\textbf{Question.} I want to model the Al site in CeAl$_3$ as a nucleus in a Kondo lattice, with hyperfine couplings $A$ to the conduction spins and $B$ to the $f$ spins. Why should $K-K_0-B\chi$ pick out the heavy fluid below a temperature $T^*$? How does this anomaly scale with the parameters, where are the crossovers, and how large is it?

\medskip
\textbf{Answer.} The subtraction isolates the magnetisation of the conduction electrons. Identifying that magnetisation with a heavy fluid is a second premise. The scaling laws follow from the forms assumed below for the heavy-fluid fraction and for the susceptibilities of the two fluids.

\subsection*{The identity}

Take a paramagnet with $N$ equivalent Ce sites in a field $h=\mu_0H$ along a principal axis of the susceptibility and hyperfine tensors. With total moments $M_c$ and $M_f$ along the field, the Hamiltonian is $\mathcal H_0-h(M_c+M_f)$. Linear response gives, per Ce site,
\begin{equation}
\chi_{ab}=\frac1N\int_0^{\beta}d\lambda\,
\langle e^{\lambda\mathcal H_0}M_a e^{-\lambda\mathcal H_0}M_b\rangle_0 ,
\qquad \beta=\frac1{k_BT}.
\end{equation}
Cyclicity of the trace and $\lambda\to\beta-\lambda$ give $\chi_{cf}=\chi_{fc}$. The moments per site are $m_c=\chi_ch$ and $m_f=\chi_fh$, with $\chi_c=\chi_{cc}+\chi_{cf}$ and $\chi_f=\chi_{ff}+\chi_{cf}$, so $\chi=\chi_{cc}+2\chi_{cf}+\chi_{ff}$.

Let the nucleus feel an extra field $K_0h+Am_c+Bm_f$. Here $A$ and $B\neq0$ are summed over its neighbours, and $K_0$, $A$, $B$ are independent of temperature and field. Dividing by $h$ gives the shift,
\begin{equation}
K=K_0+A\chi_{cc}+(A+B)\chi_{cf}+B\chi_{ff}.
\end{equation}
Subtracting $K_0+B\chi$ removes $\chi_{ff}$:
\begin{equation}\label{eq:anomaly}
K_a\equiv K-K_0-B\chi=(A-B)(\chi_{cc}+\chi_{cf}).
\end{equation}
The anomaly vanishes for $A=B$, whatever the electrons do. If $\chi_c=s\chi+\text{const}$ over some temperature range, $K$ against $\chi$ is straight there, with slope $B+(A-B)s$. Reading $B$ from a high-temperature slope therefore presupposes $s=0$ when $A\neq B$.

\subsection*{Two-fluid premise and dimensional analysis}

Put $t=T/T^*$. Assume a heavy-fluid fraction $p=p_0(1-t)^{3/2}$ for $t<1$ and $p=0$ above, with $0<p_0\le1$. Assign $\chi_c$ to the heavy fluid, and $\chi_f$ to the remaining local moments $\mu$ with Weiss temperature $\theta\ge0$:
\begin{equation}\label{eq:model}
\chi_c=p\,\chi_1L,\qquad \chi_f=(1-p)\chi_{\rm loc},\qquad
\chi_{\rm loc}=\frac{\mu^2}{k_B(T+\theta)},
\end{equation}
where $L=1-\ln t$ and $\chi_1=\chi_{\rm loc}(T^*)$. The exponent $3/2$, the logarithm and the matching of the two susceptibilities at $T^*$ are assumptions of the model.

A susceptibility is a moment per field and a coupling is a field per moment, so their product is a pure number. Apart from the overall scale $B\chi_1$, the dimensionless parameters are
\begin{equation}
t,\qquad p_0,\qquad \tau=\frac{\theta}{T^*},\qquad
\delta=\frac{A-B}{B},\qquad x=\frac{\mu h}{k_B(T+\theta)}.
\end{equation}
In linear response and for $t<1$, Eqs.~\eqref{eq:anomaly} and \eqref{eq:model} give
\begin{equation}\label{eq:scaling}
K_a=K_*\,p_0\,\phi(t),\qquad \phi=(1-t)^{3/2}L,\qquad
K_*=\frac{(A-B)\mu^2}{k_BT^*(1+\tau)}.
\end{equation}
Thus all curves $K_a/(K_*p_0)$ collapse onto one function of $t$. The size of the anomaly relative to $B\chi$ is set by the weight $w=\chi_c/\chi$:
\begin{equation}
K-K_0=B\chi\,(1+\delta w),\qquad w=\frac{\rho}{1+\rho},
\end{equation}
\begin{equation}\label{eq:rho}
\rho=\frac{\chi_c}{\chi_f}=\frac{p\,q}{1-p},\qquad
q=\frac{L\,(t+\tau)}{1+\tau}.
\end{equation}

\subsection*{Temperature}

Just below $T^*$, set $\epsilon=1-t$. Then $L=1+\epsilon+O(\epsilon^2)$ and $q=1+\tau\epsilon/(1+\tau)+O(\epsilon^2)$, so
\begin{equation}\label{eq:onset}
\phi=\epsilon^{3/2}\left[1+\epsilon+O(\epsilon^2)\right],\qquad
w=p_0\epsilon^{3/2}\left[1+\frac{\tau\epsilon}{1+\tau}+O(\epsilon^2)\right].
\end{equation}
For $\tau>0$, the matching at $T^*$ makes the bulk susceptibility leave the Curie--Weiss law one power of $\epsilon$ later:
\begin{equation}
\chi-\chi_{\rm loc}=p\,(\chi_1L-\chi_{\rm loc})
=\chi_1\frac{p_0\tau}{1+\tau}\,\epsilon^{5/2}+O(\epsilon^{7/2}).
\end{equation}

For $t\ll1$, $\phi=L\,[1-\tfrac32t+O(t^2)]$. Each decade of cooling then adds an amount approaching $K_*p_0\ln10$ to the anomaly.

To locate the crossover, split the logarithmic slope:
\begin{equation}
-\frac{d\ln\phi}{d\ln t}=\frac{3t}{2(1-t)}+\frac1L .
\end{equation}
The first term comes from the growth of the fraction $p$, the second from the logarithm. They are equal when $3tL=2(1-t)$. The left side rises and the right side falls on $0<t<1$, so there is one root, $t_\phi=0.205$, independent of all other parameters. The growth of $p$ dominates above it and the logarithm below.

\subsection*{Heavy fraction and Weiss temperature}

By Eq.~\eqref{eq:scaling}, $K_a$ is proportional to $p_0$, and $\tau$ affects its amplitude but not its shape:
\begin{equation}
K_*=\frac{(A-B)\mu^2}{k_B}\times
\begin{cases}
(1-\tau+\dots)/T^*, & \tau\ll1,\\
(1-1/\tau+\dots)/\theta, & \tau\gg1.
\end{cases}
\end{equation}
The larger of $T^*$ and $\theta$ sets the scale, with the crossover at $\tau=1$.

The weight depends on both parameters. For $t\ll\tau$ and $t\ll1-p_0$, expanding Eq.~\eqref{eq:rho} gives
\begin{equation}\label{eq:low}
\rho=\frac{L}{\Lambda}\left[1-\kappa t+O(t^2)\right],\qquad
\Lambda=\frac{(1-p_0)(1+\tau)}{p_0\tau},\qquad
\kappa=\frac{3}{2(1-p_0)}-\frac1\tau .
\end{equation}
Hence $1-w\simeq\Lambda/L$ as $t\to0$, and $(K-K_0)/\chi$ approaches $A$ logarithmically. The two boundary cases have different low-temperature laws:
\begin{equation}
\rho=\frac{p_0\,tL}{1-p_0}\left[1-\frac{3t}{2(1-p_0)}+\dots\right]
\qquad(\tau=0,\ p_0<1),
\end{equation}
\begin{equation}
\rho=\frac{2L\,(t+\tau)}{3t\,(1+\tau)}\left[1-\frac{5t}{4}+\dots\right]
\qquad(p_0=1).
\end{equation}
In the first, the surviving Curie moments drive $w$ to zero, so the limits $\tau\to0$ and $t\to0$ do not commute. In the second, the local moments are used up and $w\to1$. For small $\tau$, the factor $t+\tau$ crosses over at $t=\tau$. For small $1-p_0$, the factor $1-p\simeq1-p_0+\tfrac32p_0t$ crosses over at $t\simeq2(1-p_0)/(3p_0)$.

Since $dq/dt=-(\tau+t\ln t)/[t(1+\tau)]$ and $t\ln t\ge-1/e$, the condition $\tau>1/e$ ensures that $w$ rises monotonically from 0 to 1 on cooling. There is then a single temperature $t_\times$ at which the two fluids contribute equally to $\chi$. For small $p_0$, setting $\rho=1$ in Eq.~\eqref{eq:low} gives $L\simeq\Lambda(1+\kappa t)$, and one iteration yields
\begin{equation}\label{eq:cross}
t_\times=t_0\,(1-\Lambda\kappa t_0+\dots),\qquad t_0=e^{1-\Lambda}.
\end{equation}
This crossover is exponentially low in $1/p_0$, although the anomaly still starts at $T^*$.

\subsection*{Coupling contrast}

The ratio $K_a/(B\chi)=\delta w$ is linear in $\delta$. Because $w<1$, the anomaly stays below $|B\chi|$ in magnitude for $|\delta|\le1$. For $|\delta|>1$ and $\tau>1/e$ it overtakes $|B\chi|$ at a single temperature $t_\delta$, where $w=1/|\delta|$. Inverting Eq.~\eqref{eq:onset} for $p_0|\delta|\gg1$ gives
\begin{equation}\label{eq:contrast}
1-t_\delta=\epsilon_0\left[1-\frac{2\tau\epsilon_0}{3(1+\tau)}+\dots\right],
\qquad \epsilon_0=(p_0|\delta|)^{-2/3}.
\end{equation}
If $A$ and $B$ have opposite signs, then $\delta<-1$ and $K$ passes through $K_0$ at $t_\delta$.

\subsection*{Field}

For $T\ge T^*$, keep $m_c=0$ at finite field and treat the local moments as doublets in a mean field. Their polarisation $y=m_f/\mu$ obeys $y=\tanh[(\mu h-k_B\theta y)/k_BT]$, that is, $T\,\mathrm{artanh}\,y+\theta y=(T+\theta)x$. Expanding about $y=0$ and $y=1$ gives
\begin{equation}
y=x\left[1-\frac{T\,x^2}{3(T+\theta)}+\dots\right]\quad(x\ll1),
\qquad
1-y\simeq2e^{-2(\mu h-k_B\theta)/k_BT}\quad(x\gg1).
\end{equation}
The linear term reproduces $\chi_{\rm loc}$ and reaches saturation at $x=1$, which defines $h_\times=k_B(T+\theta)/\mu$. At any field $K=K_0+Bm_f/h$, so saturation produces no anomaly if $K$ is plotted against $m_f/h$. The results below $T^*$ rest on linear response and refer to $h\to0$.

\subsection*{Numbers for a model Al site}

Assume $T^*=40$ K, $\theta=20$ K, $p_0=0.5$, $\mu=1\,\mu_B$, $A=0.4$ T$/\mu_B$ and $B=0.1$ T$/\mu_B$. The results belong to this model and are not measured properties of CeAl$_3$. The inputs give $\tau=0.50$, which exceeds $1/e$, and $\delta=3.0$. The scales are $\chi_1=0.0112\,\mu_B$/T and $K_*=0.336$\%.

Temperature runs along a logarithmic axis in the figure, which shows the weak-field shift $K-K_0$ and its two parts, $B\chi$ and $K_a$, for these inputs ($p_0=0.5$, $\tau=0.50$, $\delta=3.0$). Above $T^*=40$ K the anomaly vanishes and $K-K_0$ coincides with $B\chi$. Below $T^*$ the anomaly sets in smoothly, overtakes $B\chi$ at $t_\delta T^*=11.7$ K, and approaches a straight line on this axis as its growth becomes logarithmic.

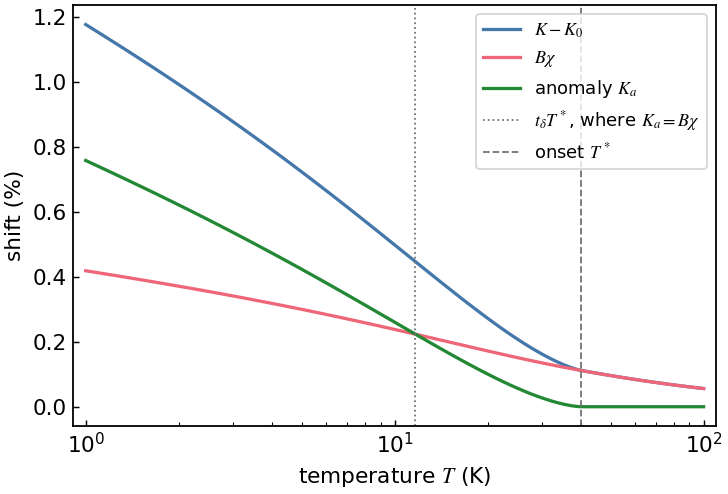

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $\chi$ ($\mu_B$/T) & $K-K_0$ (\%) & $K_a$ (\%) & $w$\\
\hline
32 & 0.0130 & 0.148 & 0.018 & 0.047\\
20 & 0.0172 & 0.272 & 0.101 & 0.195\\
8 & 0.0259 & 0.572 & 0.314 & 0.404\\
2 & 0.0371 & 0.992 & 0.621 & 0.558\\
\hline
\end{tabular}
\end{center}

At $T^*$ the field crossover is $h_\times=89.3$ T. On cooling in weak field, the model passes three crossovers:
\begin{itemize}
\item The anomaly overtakes $B\chi$ at 11.7 K. Equation~\eqref{eq:contrast}, with $\epsilon_0=0.76$, estimates 14.7 K.
\item The logarithm takes over the growth of $K_a$ at 8.20 K. The limiting increment is 0.387\% per decade.
\item The heavy fluid supplies half of $\chi$ at 3.85 K. Equation~\eqref{eq:cross}, with $\Lambda\kappa t_0=0.41$, estimates 3.22 K.
\end{itemize}